\section*{The interface charge has a depth: diffusion and the Maxwell--Wagner frequency}

An oxide of thickness $d_{ox}$ on silicon of thickness $d_s$ has a capacitance that steps down, as the frequency rises, from the oxide value to the series value of the two layers. The step lies at
\begin{equation}
\omega_0=\frac{\sigma}{\varepsilon_s+\varepsilon_{ox}d_s/d_{ox}},
\label{eq:mw}
\end{equation}
where $\sigma$ is the silicon conductivity and $\varepsilon_s$, $\varepsilon_{ox}$ are the permittivities. One assumption behind this formula is that the charge at the oxide--silicon interface is a sheet of zero thickness. This guide finds the line where the assumption enters, drops it, and works out the first correction. At each pause, write down your answer before you read on.

\subsection*{Conventions and premises}

The coordinate $x$ points from the interface, at $x=0$, into the silicon. The gate lies at $x=-d_{ox}$ and the back contact at $x=d_s$. Signals vary as $e^{st}$, with $s=i\omega$ for a steady drive. Currents, charges, impedances and capacitances are per unit area, and $V$ is the signal potential of the gate minus that of the back contact.

The fields are one-dimensional and quasi-static, and the oxide is lossless. The silicon is uniformly doped, p-type and nondegenerate, with holes as its mobile carriers and fixed dopant ions. Its operating point is flat band, so the static field is zero. The interface has no traps, and the signal is small enough for linear equations.

\subsection*{Step 1: the sheet-charge derivation}

Charge conservation and Gauss's law together make the total current $J_T$, conduction plus displacement, independent of $x$. In the oxide, $J_T=s\varepsilon_{ox}E_{ox}$. In the silicon the usual derivation writes
\begin{equation}
J_T=(\sigma+s\varepsilon_s)E_s .
\label{eq:ohm}
\end{equation}
Adding the two voltages gives the impedance
\begin{equation}
Z_0=\frac{d_{ox}}{s\varepsilon_{ox}}+\frac{d_s}{\sigma+s\varepsilon_s}.
\label{eq:z0}
\end{equation}

\paragraph{Pause and predict.} The complex capacitance is $C=1/(sZ_0)$. How many relaxation rates does it contain?

\paragraph{Check.} It contains one. Rearranging \eqref{eq:z0} gives
\begin{equation}
C=C_\infty+\frac{C_{ox}-C_\infty}{1+s/\omega_0},
\label{eq:debye}
\end{equation}
with
\begin{equation}
C_{ox}=\frac{\varepsilon_{ox}}{d_{ox}},\qquad
\frac{1}{C_\infty}=\frac{d_{ox}}{\varepsilon_{ox}}+\frac{d_s}{\varepsilon_s},
\end{equation}
and $\omega_0$ from \eqref{eq:mw}. At $\omega=\omega_0$ the real part of $C$ is halfway between $C_{ox}$ and $C_\infty$.

The same frequency has a second meaning. With the terminals shorted, $V=ZJ_T=0$, so a current can flow freely if $Z=0$. Equation \eqref{eq:z0} vanishes at $s=-\omega_0$, and the free current decays as $e^{-\omega_0t}$. We follow this zero when the model changes.

Two abbreviations shorten the algebra:
\begin{equation}
\tau_s=\frac{\varepsilon_s}{\sigma},\qquad
a=\frac{\varepsilon_s}{\varepsilon_{ox}}\,d_{ox}.
\end{equation}
The length $a$ is the thickness of insulating silicon that would have the capacitance of the oxide. Equation \eqref{eq:mw} becomes
\begin{equation}
u_0\equiv\omega_0\tau_s=\frac{a}{a+d_s}.
\label{eq:u0}
\end{equation}
For $a\ll d_s$ the step therefore lies far below $\sigma/\varepsilon_s$.

\subsection*{Step 2: find the assumption}

\paragraph{Pause and predict.} Which equation above forces the interface charge into a sheet?

\paragraph{Check.} It is \eqref{eq:ohm}. Since $J_T$ is uniform, that equation makes $E_s$ uniform, and Gauss's law then leaves no charge inside the silicon. The jump of the displacement at $x=0$ has to be carried by a sheet:
\begin{equation}
Q=\varepsilon_sE_s-\varepsilon_{ox}E_{ox}
=-\frac{\sigma J_T}{s(\sigma+s\varepsilon_s)}.
\label{eq:q}
\end{equation}
The minus sign says that a current into the silicon carries holes away from the interface.

A sheet of mobile charge has an infinite density gradient, so diffusion spreads it. Equation \eqref{eq:ohm} has no diffusion current, and this is where the assumption enters.

\subsection*{Step 3: put diffusion back}

Let $\rho$ be the signal charge density and $D$ the hole diffusivity. To first order in the signal, the conduction current is
\begin{equation}
J=\sigma E-D\frac{d\rho}{dx},\qquad \rho=\varepsilon_s\frac{dE}{dx}.
\end{equation}
Adding the displacement current gives the replacement for \eqref{eq:ohm}:
\begin{equation}
J_T=(\sigma+s\varepsilon_s)E-D\varepsilon_s\frac{d^2E}{dx^2}.
\label{eq:ode}
\end{equation}

\paragraph{Pause and predict.} This equation is of second order, so it needs two boundary conditions. What do the oxide and the back contact each impose?

\paragraph{Check.} No holes enter the oxide, so $J(0)=0$ and the total current at the interface is displacement current. The back contact is taken as ohmic and holds the hole density at its equilibrium value, so $\rho(d_s)=0$. Hence
\begin{equation}
E(0)=\frac{J_T}{s\varepsilon_s},\qquad
\left.\frac{dE}{dx}\right|_{d_s}=0 .
\end{equation}
The first condition also makes the displacement continuous at $x=0$: the sheet is gone.

The solution is the old uniform field plus a screened part,
\begin{equation}
E=\frac{J_T}{\sigma+s\varepsilon_s}
\left[1+\frac{\sigma}{s\varepsilon_s}\,
\frac{\cosh\kappa(d_s-x)}{\cosh\kappa d_s}\right],
\label{eq:field}
\end{equation}
with
\begin{equation}
\kappa=\frac{\sqrt{1+s\tau_s}}{L_D},\qquad L_D=\sqrt{D\tau_s}.
\label{eq:kappa}
\end{equation}
The length $L_D$ is the Debye length. With the Einstein relation $D=\mu k_BT/q$ and $\sigma=q\mu p_0$, where $\mu$ is the hole mobility and $p_0$ the equilibrium hole density, it takes the form $L_D=\sqrt{\varepsilon_sk_BT/(q^2p_0)}$.

Integrating \eqref{eq:field} over the silicon and adding the oxide voltage gives
\begin{equation}
Z=Z_0+\frac{\sigma}{s\varepsilon_s(\sigma+s\varepsilon_s)}\,
\frac{\tanh\kappa d_s}{\kappa}.
\label{eq:z}
\end{equation}

\paragraph{Pause and predict.} Compare the new term with the charge $Q$ in \eqref{eq:q}. What does it represent?

\paragraph{Check.} For $\tanh\kappa d_s\to1$ the extra voltage is $-Q/(\varepsilon_s\kappa)$. This is the voltage gained by moving the charge $Q$ from the interface to the depth $1/\kappa$. Diffusion thus acts as a displacement of the interface charge into the silicon.

\subsection*{Step 4: the shifted relaxation rate}

\paragraph{Pause and predict.} Will the relaxation frequency rise or fall? Think of the oxide as a capacitor that discharges through the silicon resistance.

\paragraph{Check.} The charge layer adds a capacitor in series with the oxide. The combined capacitance is smaller, so it discharges faster, and the frequency should rise. The algebra has to confirm this and supply the factor.

Set $s=-u/\tau_s$, so that $u$ is the decay rate in units of $1/\tau_s$. Multiplying $Z=0$ by $s\varepsilon_s(1-u)$ gives
\begin{equation}
a(1-u)-d_su+\frac{L_D}{\sqrt{1-u}}
\tanh\!\left(\frac{d_s\sqrt{1-u}}{L_D}\right)=0 .
\label{eq:root}
\end{equation}
For $L_D\to0$ this returns $u_0$ from \eqref{eq:u0}. We want the root that starts there. At fixed $u<1$, the difference between the hyperbolic tangent and 1 vanishes faster than any power of $L_D$, so the factor can be set to 1 in a power expansion. Then
\begin{equation}
u-u_0=\frac{L_D}{a+d_s}\,\frac{1}{\sqrt{1-u}} .
\label{eq:iter}
\end{equation}

\paragraph{Pause and predict.} How do you obtain the first-order shift from an equation that still has $u$ on both sides?

\paragraph{Check.} The right side already carries a factor $L_D$, so $u$ may be replaced there by $u_0$. With $1-u_0=d_s/(a+d_s)$,
\begin{equation}
u=u_0+\frac{L_D}{\sqrt{d_s(a+d_s)}}+O(L_D^2).
\label{eq:first}
\end{equation}
Dividing by $u_0$ gives the relative correction:
\begin{equation}
\boxed{\;\frac{\omega_1-\omega_0}{\omega_0}
=\frac{L_D}{a}\sqrt{1+\frac{a}{d_s}}
=\frac{\varepsilon_{ox}L_D}{\varepsilon_sd_{ox}}
\sqrt{1+\frac{\varepsilon_sd_{ox}}{\varepsilon_{ox}d_s}}\;}
\label{eq:result}
\end{equation}
where $\omega_1$ is the relaxation frequency to first order in $L_D$. The shift is positive, as the capacitor picture suggested. For $a\ll d_s$ it reduces to $L_D/a$, the ratio of the Debye length to the equivalent oxide thickness.

\subsection*{Step 5: test a tempting shortcut}

A quicker argument gives the charge layer its static capacitance $\varepsilon_s/L_D$ and replaces $a$ by $a+L_D$ in \eqref{eq:u0}.

\paragraph{Pause and predict.} Does the shortcut reproduce \eqref{eq:result}?

\paragraph{Check.} To first order it gives
\begin{equation}
\left(\frac{\omega_1-\omega_0}{\omega_0}\right)_{\!\text{static}}
=\frac{L_D}{a}\,\frac{d_s}{a+d_s}
=\frac{L_D}{a}(1-u_0),
\end{equation}
whereas \eqref{eq:result} is $(L_D/a)(1-u_0)^{-1/2}$. The limits for $a\ll d_s$ agree, but the full expressions differ by a factor $(1-u_0)^{3/2}$.

Two effects make up this factor. During the decay $s$ is negative, so \eqref{eq:q} gives more interface charge for the same total current, by $1/(1-u_0)$ relative to its low-frequency form $-J_T/s$. The depth of that charge is $1/\kappa=L_D/\sqrt{1-u_0}$, which exceeds $L_D$. The static capacitor misses both.

\subsection*{Step 6: put in the stack}

Take 1 $\mu$m of oxide on 300 $\mu$m of silicon with a resistivity of 10 $\Omega\,$cm at 300 K. The static relative permittivity of silicon is 11.7 (compiled value at 300 K, Ioffe Institute). The oxide is given an assumed relative permittivity of 3.9, and the holes an assumed mobility of 450 cm$^2$/(V\,s). The frequencies below are therefore those of the model stack.

\paragraph{Pause and predict.} Which of the two assumed parameters affects the correction but leaves $\omega_0$ unchanged?

\paragraph{Check.} It is the mobility. At fixed resistivity, $\omega_0$ contains $\sigma$ alone, while $L_D$ depends on $D$, which is proportional to $\mu$.

\begin{center}
\begin{tabular}{ll}
\hline
Quantity & Value \\
\hline
Hole density $p_0$ & 1.39 × 10¹⁵ cm$^{-3}$ \\
Debye length $L_D$ & 0.110 $\mu$m \\
Equivalent oxide thickness $a$ & 3 $\mu$m \\
$\sigma/(2\pi\varepsilon_s)$ & 15.4 GHz \\
Sheet-charge result $\omega_0/2\pi$ & 152.1 MHz \\
First-order shift & 5.59 MHz \\
Corrected result $\omega_1/2\pi$ & 157.7 MHz \\
\hline
\end{tabular}
\end{center}

The relative correction is 3.68\%. The static shortcut would give 3.62\%.

\paragraph{Pause and predict.} The expansion was in powers of $L_D$. Against which length must $L_D$ be small: $a$ or $d_s$?

\paragraph{Check.} Insert the first-order shift on the right of \eqref{eq:iter} and expand once more. The next term in $u$ is
\begin{equation}
\frac{L_D^2}{2d_s^2}.
\label{eq:second}
\end{equation}
Its ratio to the first-order term is
\begin{equation}
\frac{L_D}{2d_s}\sqrt{1+\frac{a}{d_s}} .
\end{equation}
For $a\ll d_s$ the controlling ratio is $L_D/d_s$. A correction that is sizeable because $L_D$ is comparable with $a$ can still be described by its first-order term. Here the second-order term adds 0.0010 MHz.

The two relaxation frequencies nearly coincide for thick oxides but separate as the oxide is thinned: $\omega_0/2\pi$ keeps falling, while the first-order result $\omega_1/2\pi$ levels off. They are plotted against $d_{ox}$ for 300 $\mu$m of silicon at 10 $\Omega\,$cm and 300 K, with the permittivities and mobility of the model stack. The vertical line marks $a=L_D$, at an oxide thickness of 0.0366 $\mu$m, where the diffusion shift is about as large as $\omega_0$ itself.

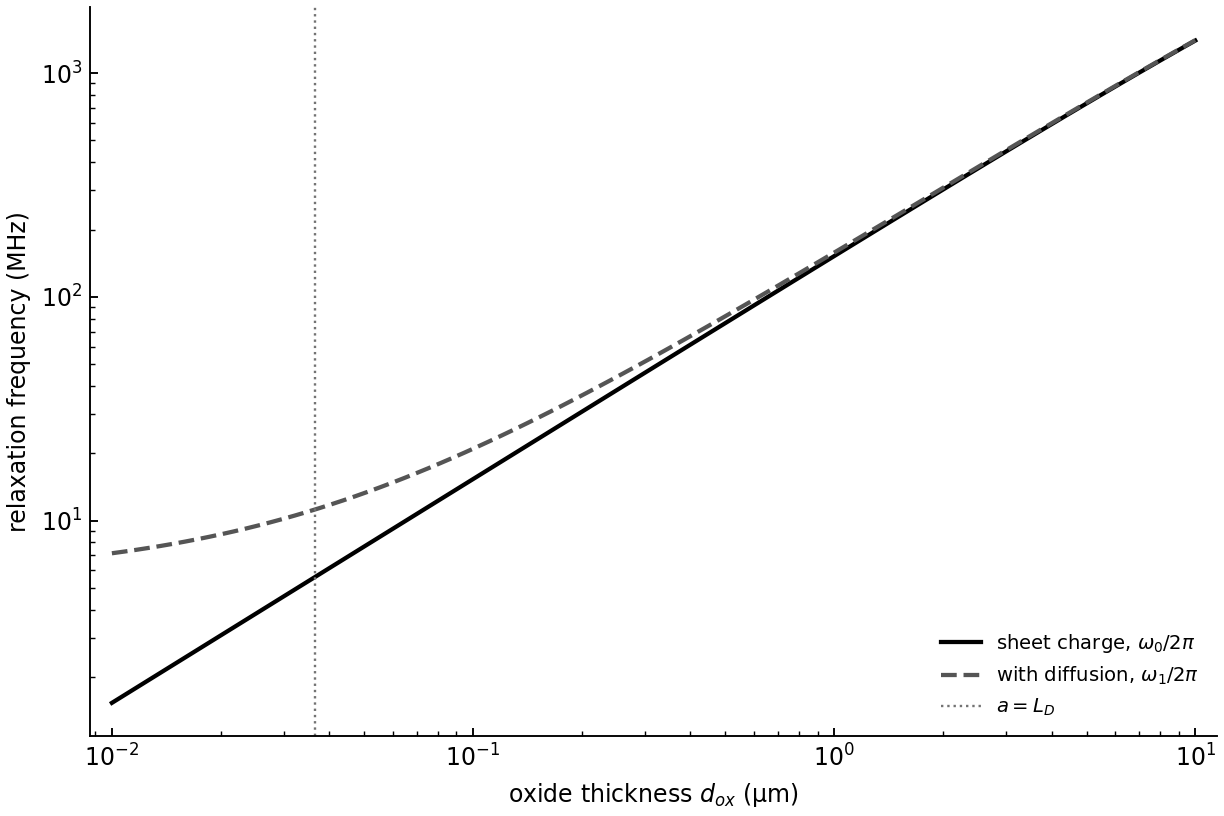

\subsection*{Step 7: return to the capacitance step}

We followed a decay rate, while the opening statement concerned a step in capacitance. Does the step move with the rate? From \eqref{eq:z}, with the hyperbolic tangent set to 1,
\begin{equation}
C(\omega)=\frac{\varepsilon_s}{\displaystyle
a+\frac{i\omega\tau_s\,d_s}{1+i\omega\tau_s}
+\frac{L_D}{(1+i\omega\tau_s)^{3/2}}} .
\label{eq:c}
\end{equation}

\paragraph{Pause and predict.} Which end of the step does diffusion change?

\paragraph{Check.} It changes the low-frequency end. There $C\to\varepsilon_s/(a+L_D)$, which is 3.53\% below $C_{ox}$ in this stack. At high frequency the last term in the denominator vanishes and $C\to\varepsilon_s/(a+d_s)=C_\infty$, as before.

Evaluating the real part of \eqref{eq:c} at $\omega_1$ gives the midpoint between these two ends to a relative difference of 7 × 10⁻⁶. In this stack the capacitance step therefore moves up together with the relaxation rate.

\subsection*{Two problems to close}

\paragraph{Problem 1.} The resistivity is raised fourfold at unchanged mobility and temperature. What happens to $\omega_0$ and to the relative correction?

\paragraph{Answer.} The frequency $\omega_0$ falls to one quarter. The Debye length grows as the square root of the resistivity, so it doubles. By \eqref{eq:result} the relative correction doubles too, to 7.36\%.

\paragraph{Problem 2.} The original oxide is thinned to half its thickness on the original silicon. Does the relative correction double?

\paragraph{Answer.} Nearly. The factor $L_D/a$ doubles, but the square root in \eqref{eq:result} becomes slightly smaller. The correction is 7.34\%, which is 1.995 times the original one.